## Deacon conversion of HCl with steam in the feed

**Statement.** An ideal-gas feed contains mole fractions $x$ of HCl, $w$ of steam and $y=1-x-w$ of oxygen. At fixed temperature and pressure, with no uptake by the wafers, it equilibrates through the single reaction

$$4\,\mathrm{HCl}+\mathrm{O_2}\rightleftharpoons2\,\mathrm{H_2O}+2\,\mathrm{Cl_2},\qquad Q\equiv\frac{p_{\mathrm{H_2O}}^2\,p_{\mathrm{Cl_2}}^2}{p_{\mathrm{HCl}}^4\,p_{\mathrm{O_2}}}=K.$$

Pressures in formulas, including the total $P$, are in units of the standard pressure, 1 atm. In the dilute limit $x\ll y$, the converted fraction $a$ of HCl obeys

$$\frac{a(a+2r)}{(1-a)^2}=s^2,\qquad r=\frac wx,\quad s=2(Kp_{\mathrm{O_2}})^{1/4},\tag{1}$$

with $p_{\mathrm{O_2}}=Py$. For a dry feed this becomes $a/(1-a)=s$, independent of $x$ at given oxygen pressure.

The example is 1 % HCl in oxygen at 900 °C and 1 atm, with an assumed 5 % of steam in the feed and an assumed $K=0.02$. The numerical results belong to this model.

### Wrong attempt

This attempt wrongly treats the steam as a mere diluent. It sets $p_{\mathrm{O_2}}=0.940$ and $p_{\mathrm{HCl}}=Px(1-a)$. Since water and chlorine form in equal amounts, it writes

$$p_{\mathrm{H_2O}}=p_{\mathrm{Cl_2}}=Pxa/2.\tag{2}$$

Then $Kp_{\mathrm{O_2}}=[a/(2(1-a))]^4$, which is the dry law. With $s=0.741$, the wrong answer is

$$a_{\rm d}=\frac{s}{1+s}=0.425.$$

### Symptom

Add the water formed at this conversion to the water fed, and evaluate the reaction quotient again. The water pressure exceeds that in (2) by the factor $1+2r/a_{\rm d}$, so

$$\frac QK=\left(1+\frac{2r}{a_{\rm d}}\right)^2=600.$$

Equilibrium requires $Q/K=1$. The supposed equilibrium mixture would react backwards, consuming chlorine.

### Faulty line

The fault is (2). Equal amounts *formed* give equal pressures if the feed contains neither product. Here (2) drops the hydrogen that entered as steam.

### Mended derivation

Per mole of feed, the amounts are $x(1-a)$ of HCl, $y-xa/4$ of O₂, $w+xa/2$ of H₂O and $xa/2$ of Cl₂. They total $1-xa/4$. Hence

$$K=\frac{a^2(a+2r)^2}{16(1-a)^4}\,\frac{1-xa/4}{P(y-xa/4)}.\tag{3}$$

For $x\ll y$ the last factor tends to $1/(Py)$, and taking the square root gives (1). The left side of (1) rises monotonically from zero to infinity on $0<a<1$, so there is one root in that interval. Solving $(1-s^2)a^2+2(r+s^2)a-s^2=0$ gives

$$a=\frac{s^2}{r+s^2+\sqrt{r^2+2rs^2+s^2}}.\tag{4}$$

At $r=0$ this returns $a_{\rm d}$, and it decreases as $r$ grows. For $r\gg\max(s,s^2)$,

$$a\simeq\frac{s^2}{2r}=2\sqrt{Kp_{\mathrm{O_2}}}\;\frac xw.$$

The conversion is then proportional to the HCl fraction, so diluting the HCl at fixed steam and oxygen pressures enlarges the factor $a_{\rm d}/a$.

### Size of the error

In the example $r=5.0$.

| Treatment | Conversion | Cl₂ pressure (Pa) |
|---|---|---|
| Dry law (wrong) | 0.425 | 216 |
| Equation (4) | 0.0493 | 25.0 |

The dry law overestimates both quantities by a factor of 8.63. By comparison, solving (3) without the dilute limit changes $a$ by a relative amount of 3.6 × 10⁻⁶.

Setting $a=a_{\rm d}/2$ in (1) shows that the dry law is too large by a factor of two at $r=s(s+3)/4$. At the same oxygen pressure this is $r=0.693$, reached with less steam than HCl in the feed.

The conversion stays near the dry value only while steam is scarce compared with HCl, then bends over and falls as $s^2/(2r)$, so the error of the dry law keeps growing. The plot shows (4) and these two limits against $r$ on logarithmic axes, with $p_{\mathrm{O_2}}=0.940$ and $K=0.02$ held fixed. The vertical lines mark the factor of two at $r=0.693$ and the example at $r=5.0$, which already lies close to the large-$r$ limit.

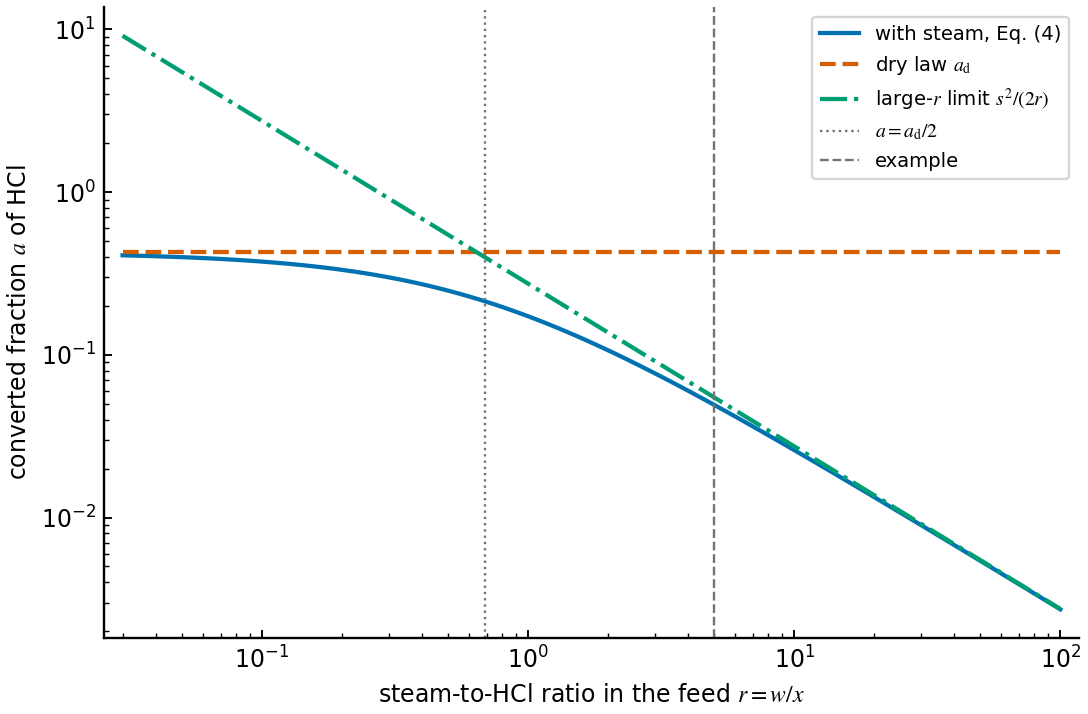

